EQUIVALENT OXIDATION TIME OF A LINEAR TEMPERATURE RAMP: LIMITS AND SCALING

1. Premises and conventions

Parabolic growth of an oxide of thickness x:

  dx/dt = B(T)/(2x),  B(T) = B₀ exp(−E/kT).

T is absolute temperature, k is Boltzmann's constant, and B₀ and E > 0 are constants. The steam ambient is fixed during the ramp. Multiply by 2x and integrate from the initial thickness x_i:

  x² − x_i² = ∫ B dt.

The right-hand side is the growth integral. Contributions from successive steps add.

The ramp runs from T₀ to T_p at rate b > 0, so dt = dT/b. Define t_eq as the duration of a hold at T_p with the same growth integral. With B_p = B(T_p),

  t_eq = (1/b) ∫ from T₀ to T_p of exp[−(E/k)(1/T − 1/T_p)] dT.

B₀ has cancelled. A cooling ramp from T_p to T₀ at rate −b in the same ambient visits the same temperatures for the same times, so it has the same t_eq.

2. Dimensional analysis

Five quantities remain: t_eq, b, T_p, T₀ and E/k. They contain two dimensions, time and temperature. Three groups follow:

  f = b t_eq/T_p,  ε = E/(kT_p),  θ = T₀/T_p.

Hence t_eq = (T_p/b) f(ε, θ). At fixed ε and θ, doubling b halves t_eq. With u = T/T_p,

  f(ε, θ) = ∫ from θ to 1 of exp[−ε(1/u − 1)] du.

Put u = 1/(1 + s). For a low start, θ → 0, f becomes

  F(ε) = ∫₀^∞ e^(−εs)/(1 + s)² ds = e^ε E₂(ε),

where E₂(ε) = ∫₁^∞ e^(−εv) v^(−2) dv.

For a finite start, subtract the part below T₀. There s > s₀ = 1/θ − 1. Substituting s = s₀ + (1 + s₀)v gives

  f(ε, θ) = F(ε) − θ e^(−ε(1/θ − 1)) F(ε/θ).

3. Activation energy, low start

Large ε. Integrate F by parts twice:

  F = 1/ε − 2/ε² + (6/ε²) ∫₀^∞ e^(−εs)/(1 + s)⁴ ds.

The last integral is positive and less than 1/ε. Therefore

  t_eq = [kT_p²/(Eb)] (1 − 2kT_p/E + r),  0 < r < 6(kT_p/E)².

The prefactor is the leading equivalent time. Its first relative correction is −2kT_p/E. It is negative because the Arrhenius exponent falls faster on the way down from T_p than its tangent at T_p.

Small ε. One integration by parts gives

  F = 1 − εG,  G = ∫₀^∞ e^(−εs)/(1 + s) ds.

G = e^ε E₁(ε), with E₁(ε) = ∫₁^∞ e^(−εv)/v dv. The small-argument series of E₁ gives G = −ln ε − γ + O(ε ln(1/ε)), with γ Euler's constant. So

  F = 1 + ε(ln ε + γ) + O(ε² ln(1/ε)).

The limit t_eq → T_p/b is the full ramp time from T = 0: without activation, each part of the ramp counts equally.

Bounds for every ε > 0. Since ln(1 + s) < s for s > 0,

  (1 + s)^(−2) > e^(−2s), so F > 1/(ε + 2);
  (1 + s)^(−1) > e^(−s), so G > 1/(ε + 1) and F < 1/(ε + 1).

Crossover. The limiting forms 1/ε and 1 meet at ε = 1, that is, at kT_p = E. There F = 0.404.

How closely does F follow its two limiting forms on either side of the crossover? The plot shows F against ε for a low start, θ → 0, together with 1/ε and 1. F lies below both forms throughout, approaches each only well away from ε = 1, and is less than half their common value where they meet.

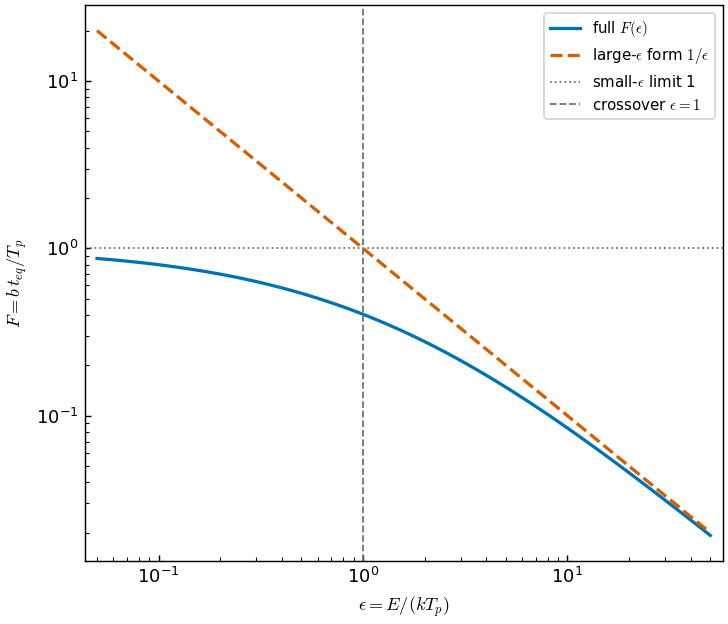

Tolerance. By the bounds, the leading time exceeds the low-start value by a fraction between 1/ε and 2/ε. An excess below one tenth is guaranteed by E ≥ 20kT_p.

4. Peak temperature, low start

Let n = d ln t_eq/d ln T_p at fixed E and b. From t_eq = T_p F(ε)/b and dε/dT_p = −ε/T_p,

  n = 1 − εF′/F.

Differentiating under the integral gives F′ = F − G. With G = (1 − F)/ε,

  εF′ = (1 + ε)F − 1,  n = 1/F − ε.

The bounds on F give 1 < n < 2. Limits:

  ε large: n = 2 − 2/ε + O(1/ε²);
  ε small: n = 1 − ε(ln ε + γ + 1) + higher order.

The familiar square in T_p²/E thus belongs to large ε. The exponent in E at fixed T_p is 1 − n: it tends to −1 at large ε and to 0 at small ε.

The growth integral B_p t_eq carries the further exponent d ln B_p/d ln T_p = ε. Its total exponent is ε + n = 1/F. For x_i = 0 and no hold, x scales as b^(−1/2), with local temperature exponent 1/(2F).

5. Start temperature and ramp span

Define the span ΔT = T_p − T₀, the temperature scale τ = kT_p²/E and the ratio σ = ΔT/τ = ε(1 − θ).

Short span, fixed ε. Near T_p the integrand is 1 − (T_p − T)/τ to first order. Integration gives

  t_eq = (ΔT/b)[1 − ΔT/(2τ) + O((ΔT/T_p)²)].

The ramp then counts with nearly its full duration.

Large ε, fixed σ. Put T = T_p(1 − z/ε). The exponent is −z − z²/ε to first order in 1/ε, so

  t_eq = (τ/b){1 − e^(−σ) − (1/ε)[2 − e^(−σ)(σ² + 2σ + 2)] + O(1/ε²)}.

For σ → ∞ this returns 1 − 2/ε. For σ → 0 its leading term is ΔT/b.

Crossover. The leading forms ΔT/b and τ/b meet at ΔT = τ. There the leading bracket is 1 − 1/e.

Cost of a finite start. Since F(ε/θ) < θ/ε, the omitted part below T₀, relative to the leading time τ/b, is less than

  q = θ² exp[−(E/k)(1/T₀ − 1/T_p)].

For ε/θ large, q is also its leading form, with relative correction −2θ/ε. Setting q = 2/ε locates the start temperature T_x at which this estimate equals the size of the first activation correction. Since q rises with T₀, the activation correction is the larger of the two below T_x.

Small ε, fixed θ > 0. Expand the exponential:

  f = (1 − θ) − ε[ln(1/θ) − (1 − θ)] + O(ε²).

This needs ε(1/θ − 1) ≪ 1, so that the exponent is small along the whole ramp. If θ → 0 first, the logarithm is cut off by ε instead, as in section 3.

6. Ramp rate and hold time

Let a hold of duration t_h at T_p follow the ramp. Then

  x² − x_i² = B_p(t_h + t_eq) = B_p t_h(1 + b*/b),  b* = T_p f/t_h.

The ramp's share of the growth integral is φ = 1/(1 + b/b*). Limits:

  b ≪ b*: φ = 1 − b/b* + O((b/b*)²), ramp-dominated;
  b ≫ b*: φ = b*/b − (b*/b)² + O((b*/b)³), hold-dominated.

Crossover: b = b*, equivalently t_h = t_eq, with φ = 1/2.

To replace an ideal hold t_h by ramp plus hold, shorten the hold to t_h − t_eq. This requires t_eq ≤ t_h.

7. Initial oxide

Set x_c = √(B_p t_eq). The ramp alone adds

  g = √(x_i² + x_c²) − x_i.

Limits:

  x_i ≪ x_c: g = x_c − x_i + x_i²/(2x_c) + higher order;
  x_i ≫ x_c: g = [x_c²/(2x_i)][1 − x_c²/(4x_i²) + higher order].

The leading forms x_c and x_c²/(2x_i) meet at x_i = x_c/2. There g = (√5 − 1)x_c/2.

The same growth integral therefore adds less thickness to a thicker initial oxide, while its contribution to x² is unchanged.

8. Numbers: steam furnace ramp

Given: b = 5 K/min and a peak of 900 °C, or T_p = 1173.15 K.

Assumed model parameters:

  activation energy E = 0.8 eV;
  start of the ramp in steam 600 °C;
  parabolic coefficient at the peak B_p = 3000 nm²/min;
  initial oxide x_i = 500 nm;
  hold t_h = 60 min.

The results below belong to this model.

Groups and scales:

  ε = 7.91;  θ = 0.744;  τ = 148 K;
  ΔT = 300 K;  σ = 2.02.

The ramp lies on the large-ε side of the activation crossover and on the long-span side of the span crossover.

Equivalent times:

  leading form, kT_p²/(Eb): 29.6 min;
  with the factor 1 − 2kT_p/E: 22.2 min;
  low-start integral, T_pF/b: 24.1 min;
  bounds on the low-start value: 23.7 min and 26.3 min;
  finite start, full integral: 23.2 min;
  finite start, expansion at fixed σ: 23.3 min.

The first activation correction is −25.3 percent of the leading time. The finite start removes 3.83 percent of the low-start value. The crossover start temperature is T_x = 1030 K; the chosen start lies below it.

For the leading form to be within one tenth of the low-start value, the sufficient condition of section 3 asks for E ≥ 2.02 eV at this peak. The assumed energy is smaller, so the condition is not met.

Local exponents for a low start: t_eq varies as T_p to the power 1.83, and the growth integral as T_p to the power 9.74.

Ramp and hold: b* = 1.93 K/min. The given rate is above b*, so the hold contributes more than the ramp. The ramp's share is φ = 27.9 percent. To reproduce the growth integral of the ideal 60 min hold, the hold after the ramp is shortened to 36.8 min.

Thickness: x_c = 264 nm, so the initial oxide is on the thick side of x_c/2. The ramp alone adds 65.3 nm. The thick-oxide form gives 69.5 nm at leading order and 64.7 nm with its first correction. After ramp and unshortened hold, x = 707 nm. The hold without the ramp gives 656 nm.

9. Summary of scaling

  Large ε, long span: t_eq → kT_p²/(Eb), first relative correction −2kT_p/E.
  Short span: t_eq → ΔT/b, first relative correction −ΔT/(2τ).
  Small ε, low start: t_eq → T_p/b, first relative correction ε(ln ε + γ).
  Crossovers: E = kT_p in activation, ΔT = τ in span, b = b* in rate, x_i = x_c/2 in initial thickness.